\section{Time law of delayed cross-talk by substrate diffusion}

\subsection{Premises and conventions}

An avalanche in one cell of a silicon array emits photons. Some of them are absorbed in the neutral substrate below the junctions, and the minority carriers made there diffuse. A carrier that reaches a junction can start a second, delayed avalanche. The quantity derived here is the rate at which such carriers arrive, as a function of the time since the flash. The premises are as follows.

\begin{enumerate}
\item The coordinate $z$ points down into the substrate. The lower edge of the junctions is the plane $z=0$, and the neutral substrate fills $z>0$. A later subsection bounds the effect of a finite thickness.
\item The whole plane $z=0$ collects: a carrier that reaches it is removed at once, so the carrier density vanishes there.
\item There is no electric field in $z>0$. The diffusion coefficient $D$ and the minority-carrier lifetime $\tau$ are uniform and constant, and the carriers move independently.
\item The flash is instantaneous at $t=0$. The depth profile of the carriers it makes, integrated over the lateral coordinates and normalised to one carrier, is
\begin{equation}
f(z)=a\,e^{-az},\qquad \int_0^\infty f(z)\,dz=1,
\label{profile}
\end{equation}
where $a>0$ is the attenuation coefficient.
\end{enumerate}

All rates below are per carrier made in the substrate. The diffusion length is $L=\sqrt{D\tau}$, and the complementary error function is
\begin{equation}
\operatorname{erfc}(x)=1-\operatorname{erf}(x)=\frac{2}{\sqrt\pi}\int_x^\infty e^{-s^2}\,ds .
\end{equation}

\subsection{Reduction to one dimension}

Let $N(x,y,z,t)$ be the excess density of minority carriers. Diffusion and recombination give
\begin{equation}
\frac{\partial N}{\partial t}=D\left(\frac{\partial^2N}{\partial x^2}+\frac{\partial^2N}{\partial y^2}+\frac{\partial^2N}{\partial z^2}\right)-\frac{N}{\tau}.
\end{equation}
Integrate over $x$ and $y$. The two lateral terms become differences of lateral gradients at infinite distance, and these vanish for a localised flash. Since $N=0$ on the whole plane $z=0$, the integrated density $n(z,t)=\iint N\,dx\,dy$ obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{n}{\tau},\qquad n(0,t)=0,\qquad n(z,0)=f(z).
\label{pde}
\end{equation}
The current of carriers in the direction of $+z$ is $-D\,\partial n/\partial z$. Arriving carriers move in the direction of $-z$, so the arrival rate is
\begin{equation}
r(t)=D\left.\frac{\partial n}{\partial z}\right|_{z=0}.
\label{rate}
\end{equation}
This rate is summed over all cells, including the one that emitted the flash. The arrivals in the other cells are therefore at most those counted by $r(t)$.

\subsection{Removal of recombination}

Write $n(z,t)=e^{-t/\tau}u(z,t)$. Then
\begin{equation}
\frac{\partial n}{\partial t}=e^{-t/\tau}\left(\frac{\partial u}{\partial t}-\frac{u}{\tau}\right),
\end{equation}
and the recombination terms on the two sides of (\ref{pde}) cancel. What remains is
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2},\qquad u(0,t)=0,\qquad u(z,0)=f(z).
\label{heat}
\end{equation}
With $g(t)=D\,\partial u/\partial z|_{z=0}$ the arrival rate is $r(t)=e^{-t/\tau}g(t)$.

\subsection{Carriers from one depth}

For a carrier that starts at depth $z'$, take the difference of two Gaussians, one centred on the starting point and one on its mirror image:
\begin{equation}
G(z,z',t)=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(z-z')^2/(4Dt)}-e^{-(z+z')^2/(4Dt)}\right].
\label{green}
\end{equation}
Each Gaussian solves the diffusion equation. At $z=0$ the two are equal, so $G$ vanishes there. As $t\to0$ the first tends to a unit source at $z'$, while the second concentrates at $-z'$, outside the substrate. Hence the bounded solution of (\ref{heat}) is
\begin{equation}
u(z,t)=\int_0^\infty G(z,z',t)\,f(z')\,dz'.
\end{equation}
For $t>0$ the Gaussian factors allow differentiation under the integral. At $z=0$ the derivatives of the two terms in the bracket add:
\begin{equation}
D\left.\frac{\partial G}{\partial z}\right|_{z=0}
=\frac{D}{\sqrt{4\pi Dt}}\;2\,\frac{z'}{2Dt}\,e^{-z'^2/(4Dt)}
=\frac{z'}{2\sqrt{\pi D}\,t^{3/2}}\,e^{-z'^2/(4Dt)}.
\label{kernel}
\end{equation}
This is the arrival rate for a start at depth $z'$ without recombination. It is positive for every $z'>0$, so $g(t)$ is positive too.

\subsection{Sum over the exponential profile}

Insert (\ref{profile}) and (\ref{kernel}), and drop the prime on the integration variable:
\begin{equation}
g(t)=\int_0^\infty a\,e^{-az}\,\frac{z}{2\sqrt{\pi D}\,t^{3/2}}\,e^{-z^2/(4Dt)}\,dz .
\label{gint}
\end{equation}
The kernel is a derivative, because
\begin{equation}
\frac{z}{2\sqrt{\pi D}\,t^{3/2}}\,e^{-z^2/(4Dt)}
=-\sqrt{\frac{D}{\pi t}}\;\frac{d}{dz}\,e^{-z^2/(4Dt)} .
\end{equation}
Integration by parts gives a boundary term equal to 1 at $z=0$ and none at infinity:
\begin{equation}
g(t)=a\sqrt{\frac{D}{\pi t}}\left[1-a\int_0^\infty e^{-az-z^2/(4Dt)}\,dz\right].
\label{parts}
\end{equation}
To evaluate the remaining integral, complete the square,
\begin{equation}
az+\frac{z^2}{4Dt}=\left(\frac{z}{2\sqrt{Dt}}+a\sqrt{Dt}\right)^2-a^2Dt ,
\end{equation}
and take the bracket as the new variable $s$, with $dz=2\sqrt{Dt}\,ds$:
\begin{equation}
\int_0^\infty e^{-az-z^2/(4Dt)}\,dz
=2\sqrt{Dt}\;e^{a^2Dt}\int_{a\sqrt{Dt}}^\infty e^{-s^2}ds
=\sqrt{\pi Dt}\;e^{a^2Dt}\operatorname{erfc}\!\left(a\sqrt{Dt}\right).
\end{equation}
In (\ref{parts}) the prefactors combine as $\sqrt{D/(\pi t)}\,\sqrt{\pi Dt}=D$. Restoring the factor $e^{-t/\tau}$ gives the time law
\begin{equation}
r(t)=a\,e^{-t/\tau}\left[\sqrt{\frac{D}{\pi t}}-aD\,e^{a^2Dt}\operatorname{erfc}\!\left(a\sqrt{Dt}\right)\right].
\label{law}
\end{equation}
Both terms in the bracket are velocities, so $r$ is an inverse time.

\subsection{Early and late arrivals}

As $t\to0$ the second term in the bracket tends to the constant $aD$ and the first diverges. Therefore
\begin{equation}
\lim_{t\to0}\sqrt t\;r(t)=a\sqrt{\frac{D}{\pi}} .
\label{early}
\end{equation}
The divergence is integrable. It comes from the carriers made next to the collecting plane, where the profile has the finite value $a$.

For late times return to (\ref{gint}). The factor $e^{-z^2/(4Dt)}$ tends to 1 at each $z$ and never exceeds 1, so by dominated convergence the limit may be taken inside the integral. With $\int_0^\infty az\,e^{-az}dz=1/a$,
\begin{equation}
\lim_{t\to\infty}t^{3/2}e^{t/\tau}\,r(t)=\frac{1}{2a\sqrt{\pi D}} .
\label{late}
\end{equation}
A larger $D$ at fixed $a$ and $\tau$ thus raises the early rate in proportion to $\sqrt D$ and lowers the late rate in proportion to $1/\sqrt D$. The late carriers are those that the faster diffusion has not yet brought to the junctions.

\subsection{Fraction collected in all}

The time integral of $r$ follows from (\ref{pde}) without use of the closed form. Define the weighted content of the substrate,
\begin{equation}
M(t)=\int_0^\infty n(z,t)\,e^{-z/L}\,dz .
\end{equation}
Differentiate with respect to time, insert (\ref{pde}) and integrate by parts twice. The terms at infinity vanish, and $n(0,t)=0$ removes one term at the junction:
\begin{equation}
\frac{dM}{dt}=-D\left.\frac{\partial n}{\partial z}\right|_{z=0}+\left(\frac{D}{L^2}-\frac1\tau\right)M=-r(t),
\end{equation}
since $D/L^2=1/\tau$. The total number of carriers in the substrate is at most $e^{-t/\tau}$, so $M(t)\to0$ as $t\to\infty$. The collected fraction is therefore the initial value of $M$:
\begin{equation}
\eta=\int_0^\infty r(t)\,dt=\int_0^\infty a\,e^{-az}e^{-z/L}\,dz=\frac{a}{a+1/L}=\frac{aL}{1+aL}.
\label{eta}
\end{equation}
The rest, $1-\eta=1/(1+aL)$, recombines in the substrate. The weight $e^{-z/L}$ is the probability that a carrier from depth $z$ is collected, as the same argument shows for a start at a single depth.

\subsection{Mean delay}

Write $k=1/\tau$ and regard $\eta$ as a function of $k$ at fixed $a$ and $D$:
\begin{equation}
\eta(k)=\int_0^\infty e^{-kt}g(t)\,dt=\frac{a}{a+\sqrt{k/D}} .
\end{equation}
For $k>0$ the exponential permits differentiation under the integral, and $-d\eta/dk=\int_0^\infty t\,r(t)\,dt$. Division by $\eta$ gives the mean arrival time of the collected carriers,
\begin{equation}
\bar t=-\frac1\eta\frac{d\eta}{dk}=\frac{1}{2\sqrt{kD}}\;\frac{1}{a+\sqrt{k/D}}=\frac{\tau}{2(1+aL)} ,
\label{mean}
\end{equation}
where the last step uses $1/\sqrt{kD}=\tau/L$ and $\sqrt{k/D}=1/L$. At fixed $a$ and $\tau$, a larger $D$ increases $L$. It then raises $\eta$ and shortens $\bar t$.

\subsection{Fraction collected by a given time}

Let $q=aL$, $b=a^2D$ and
\begin{equation}
E(t)=e^{bt}\operatorname{erfc}\!\left(\sqrt{bt}\right),\qquad E(0)=1 .
\end{equation}
The product rule gives
\begin{equation}
\frac{dE}{dt}=bE-\sqrt{\frac{b}{\pi t}}=-g(t),
\label{dE}
\end{equation}
so $E(t)$ is the fraction that would still be in the substrate at time $t$ if there were no recombination. The fraction collected by time $t$ is $C(t)=\int_0^t e^{-s/\tau}g(s)\,ds$. Put $I=\int_0^te^{-s/\tau}E(s)\,ds$. Using $g=-dE/ds$ and integrating by parts,
\begin{equation}
C(t)=1-e^{-t/\tau}E(t)-\frac{I}{\tau}.
\label{c1}
\end{equation}
Using instead the explicit form of $g$ in (\ref{dE}), with the substitution $s=\tau v^2$ in its first term,
\begin{equation}
C(t)=q\operatorname{erf}\!\left(\sqrt{t/\tau}\right)-bI ,
\label{c2}
\end{equation}
because $b\tau=q^2$. Multiply (\ref{c1}) by $q^2$ and subtract (\ref{c2}). The integral $I$ drops out, and for $q\neq1$
\begin{equation}
C(t)=\frac{q}{q^2-1}\left\{q\left[1-e^{-t/\tau}E(t)\right]-\operatorname{erf}\!\left(\sqrt{t/\tau}\right)\right\}.
\label{cum}
\end{equation}
As $t\to\infty$ this tends to $q(q-1)/(q^2-1)=q/(1+q)$, in agreement with (\ref{eta}).

\subsection{Finite thickness}

Let the substrate end at $z=W$, and let the light that reaches this depth leave without reflection. The carriers then have the profile $a\,e^{-az}$ on $0<z<W$, still counted per carrier of the half-space profile. Two back surfaces are considered: a reflecting one, with $\partial n/\partial z=0$ at $W$, and an absorbing one, with $n=0$ at $W$.

The argument that led to (\ref{eta}) holds with any weight $w(z)$ that satisfies $L^2w''=w$ and $w(0)=1$, provided the boundary terms at $W$ vanish. This requires $w'(W)=0$ for the reflecting surface and $w(W)=0$ for the absorbing one:
\begin{equation}
w_{\rm r}(z)=\frac{\cosh[(W-z)/L]}{\cosh(W/L)},\qquad
w_{\rm a}(z)=\frac{\sinh[(W-z)/L]}{\sinh(W/L)} .
\end{equation}
The addition theorems give their distance from the weight of the half-space:
\begin{equation}
w_{\rm r}-e^{-z/L}=e^{-W/L}\frac{\sinh(z/L)}{\cosh(W/L)},\qquad
e^{-z/L}-w_{\rm a}=e^{-W/L}\frac{\sinh(z/L)}{\sinh(W/L)} .
\end{equation}
For $0\le z\le W$ both are between 0 and $e^{-W/L}$. The carriers made above $W$, a fraction $1-e^{-aW}$, thus change the collected fraction by at most $(1-e^{-aW})e^{-W/L}$. The part of the half-space profile below $W$ contributes at most $e^{-aW}e^{-W/L}$ to $\eta$. The sum of the two bounds is
\begin{equation}
\left|\eta_W-\eta\right|\le e^{-W/L},
\label{thick}
\end{equation}
where $\eta_W$ is the collected fraction for thickness $W$ with either back surface.

\subsection{From arrivals to delayed avalanches}

Let the number of carriers made in the substrate per flash follow a Poisson distribution with mean $m$, and let each arrival start an avalanche with probability $p$, independently of place, time and other arrivals. Avalanches caused by later flashes are not counted. One carrier starts an avalanche after time $t_{\rm g}$ with probability $v=p\,[\eta-C(t_{\rm g})]$. The probability that none of the carriers does so is
\begin{equation}
\sum_{j=0}^\infty e^{-m}\frac{m^j}{j!}(1-v)^j=e^{-m}e^{m(1-v)}=e^{-mv}.
\end{equation}
Hence at least one delayed avalanche starts after $t_{\rm g}$ with probability
\begin{equation}
P(t_{\rm g})=1-\exp\left\{-m\,p\left[\eta-C(t_{\rm g})\right]\right\}.
\label{prob}
\end{equation}
As $r$ includes the emitting cell, $P$ is an upper bound for cross-talk into the other cells under these premises.

\subsection{Numerical illustration: a thick substrate at 200 K}

Consider a model silicon substrate at 200 K with $\tau=5\ \mu$s. Its minority-carrier mobility is assumed to be $\mu=2000$ cm$^2$/(V\,s), the attenuation length $1/a=50\ \mu$m and the thickness $W=700\ \mu$m. For a non-degenerate carrier population the Einstein relation $D=k_{\rm B}T\mu/e$ holds, with $T$ the absolute temperature and $e$ the elementary charge. It gives
\begin{equation}
D=34.5\ \mathrm{cm^2/s},\qquad L=131\ \mu\mathrm{m},\qquad aL=2.63 .
\end{equation}
To show the effect of the changed diffusion coefficient, a reference substrate is taken at an assumed temperature of 300 K with an assumed mobility of 1000 cm$^2$/(V\,s). Its other parameters are assumed to be the same, including the lifetime. It has $D=25.9$ cm$^2$/s and $L=114\ \mu$m.

Equations (\ref{eta}) and (\ref{mean}) give $\eta=0.724$ and $\bar t=0.690\ \mu$s for the cooled substrate, against $\eta=0.695$ and $\bar t=0.764\ \mu$s for the reference. The bound (\ref{thick}) on the change of $\eta$ by the finite thickness is 0.0048 for the cooled substrate.

The rates from (\ref{law}) and the collected fraction from (\ref{cum}) at three assumed times are:
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ ($\mu$s) & $r$, cooled ($\mu$s$^{-1}$) & $r$, reference ($\mu$s$^{-1}$) & $C$, cooled\\
\hline
0.1 & 1.12 & 1.05 & 0.310\\
0.5 & 0.250 & 0.249 & 0.509\\
5 & 0.00661 & 0.00728 & 0.707\\
\hline
\end{tabular}
\end{center}
At the first time the cooled substrate, with its larger $D$, delivers carriers at the higher rate. At the last time it delivers them at the lower rate. This is the order that the limits (\ref{early}) and (\ref{late}) require at equal lifetime.

The arrival rate $r(t)$ per carrier from (\ref{law}) is plotted against the time since the flash for the cooled substrate, with $D=34.5$ cm$^2$/s, $\tau=5\ \mu$s and $1/a=50\ \mu$m held fixed, together with the early and late forms that follow from (\ref{early}) and (\ref{late}). The rate stays below both forms, approaching the first at short times and the second at long times.

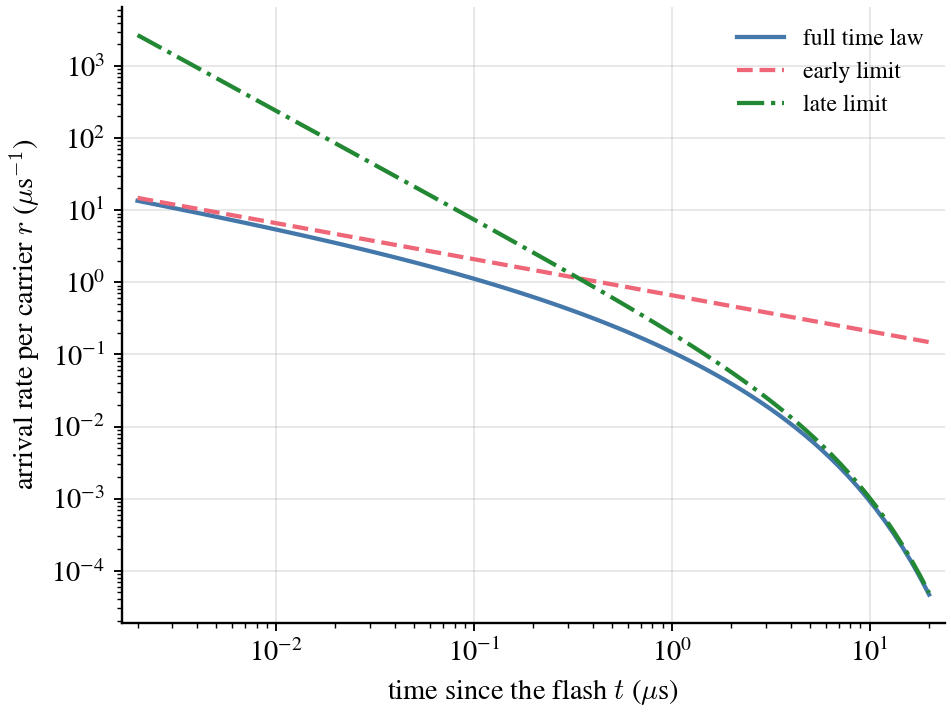

Finally, assume $m=0.05$ carriers per flash and a trigger probability $p=0.8$, and count the avalanches that start later than $t_{\rm g}=0.1\ \mu$s. In the cooled substrate a fraction $\eta-C(t_{\rm g})=0.414$ of the carriers arrives after this time, and (\ref{prob}) gives
\begin{equation}
P(t_{\rm g})=1.64\,\% .
\end{equation}